\section*{Diffusivity of an E-centre with exchange and reorientation}

\textbf{Statement.} A dopant and a vacancy occupy neighbouring sites of a diamond lattice with cubic lattice constant $a$. They exchange places at rate $w_e$. With the dopant fixed, the vacancy passes to each of the other three bonds at rate $w_r$. The jumps are instantaneous and memoryless, and the pair stays bound. The dopant diffusivity within the pair, defined by $\langle x^2\rangle\to 2dt$ at long times, is
\begin{equation}
d=\frac{a^2}{16}\,\frac{w_e w_r}{w_e+2w_r},
\qquad
\frac1d=\frac{16}{a^2}\left(\frac1{w_r}+\frac2{w_e}\right).
\end{equation}

\textbf{Question.} Consider a model arsenic--vacancy pair in silicon at 900 °C, with $w_i=\nu e^{-E_i/k_BT}$ for $i=e,r$. The assumed parameters are $a=$ 0.54 nm, $\nu=$ 10 ps$^{-1}$, $E_e=$ 0.8 eV and $E_r=$ 1.1 eV. They give $w_e=$ 3.66 ns$^{-1}$, $w_r=$ 0.188 ns$^{-1}$ and $d=$ 3.11 µm$^2$/s. How does $d$ respond if, one at a time,
\begin{enumerate}
\item $w_r$ is doubled;
\item $w_e$ is doubled;
\item the temperature is raised to 1000 °C, with $a$, $\nu$, $E_e$ and $E_r$ fixed;
\item reorientation is blocked?
\end{enumerate}

\textbf{Prediction by reasoning.} The two terms of $1/d$ add like resistances in series. Here $2w_r<w_e$, so the reorientation term is the larger.
\begin{enumerate}
\item Halving the larger term raises $d$ by a factor between $4/3$ and 2.
\item Halving the smaller term raises $d$ by a factor between 1 and $4/3$: most of the added exchanges undo one another.
\item Both terms shrink, so $d$ rises. Its factor lies between those of $w_e$ and $w_r$.
\item Each exchange reverses the previous one. The dopant is confined to two sites, and $d$ vanishes.
\end{enumerate}

\textbf{Calculation.} The share of reorientation in $1/d$ is
\begin{equation}
S=\frac{w_e}{w_e+2w_r},
\end{equation}
here 0.907. If $w_e$ and $w_r$ are multiplied by $g_e$ and $g_r$, then
\begin{equation}
\frac{d'}{d}=\left(\frac{1-S}{g_e}+\frac{S}{g_r}\right)^{-1}.
\end{equation}

\begin{tabular}{llll}
Change & $g_e$ & $g_r$ & $d'/d$\\
\hline
$w_r$ doubled & 1 & 2 & 1.83\\
$w_e$ doubled & 2 & 1 & 1.05\\
1000 °C & 1.86 & 2.35 & 2.29\\
$w_r=0$ & 1 & 0 & 0
\end{tabular}

The last entry follows from the first form of $d$. The other three agree with the predicted signs and bounds.

The diffusivity $d$ is plotted against $w_r$ on logarithmic axes, with $a=$ 0.54 nm and $w_e$ held at its 900 °C value of 3.66 ns$^{-1}$. It follows $a^2w_r/16$ when reorientation is slow and levels off at $a^2w_e/32$ when it is fast; these two limits cross at $w_r=w_e/2$. The model pair, marked by the vertical line, lies on the rising side, where $d$ responds strongly to $w_r$.

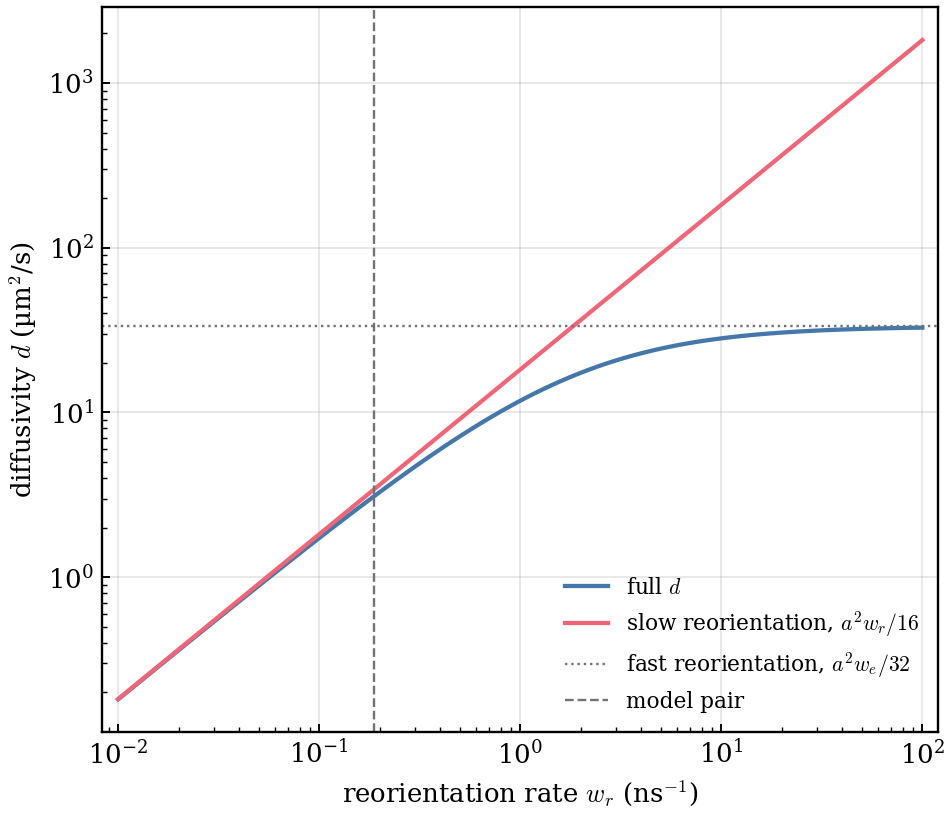

\textbf{Proof.} Let $\mathbf b$ point from dopant to vacancy. On one sublattice its four values are
\begin{equation}
\tfrac a4(1,1,1),\quad \tfrac a4(1,-1,-1),\quad
\tfrac a4(-1,1,-1),\quad \tfrac a4(-1,-1,1);
\end{equation}
on the other they have opposite signs. An exchange displaces the dopant by $\mathbf b$ and turns $\mathbf b$ into $-\mathbf b$. The four bond vectors sum to zero, so the three alternatives to $\mathbf b$ sum to $-\mathbf b$. Hence
\begin{equation}
\frac{d\langle\mathbf b\rangle}{dt}
=-2w_e\langle\mathbf b\rangle
+w_r\bigl(-\langle\mathbf b\rangle-3\langle\mathbf b\rangle\bigr)
=-\lambda\langle\mathbf b\rangle,
\qquad \lambda=2w_e+4w_r.
\end{equation}

Start from the stationary state, in which all orientations on both sublattices are equally likely. Each exchange contributes $(a/4)^2$ to $\langle x^2\rangle$. Just after it the bond is reversed, so its correlation with an exchange a time $u$ later carries the factor $-e^{-\lambda u}$. Counting each pair of exchanges twice, as squaring the sum requires, gives
\begin{equation}
d=\frac12\left(\frac a4\right)^2
\left[w_e-2w_e^2\int_0^\infty e^{-\lambda u}\,du\right]
=\frac{a^2w_e}{32}\,\frac{4w_r}{2w_e+4w_r},
\end{equation}
which is the stated result. The sum of $b_ib_j$ over the four bonds is $(a^2/4)\delta_{ij}$, so the diffusivity is isotropic.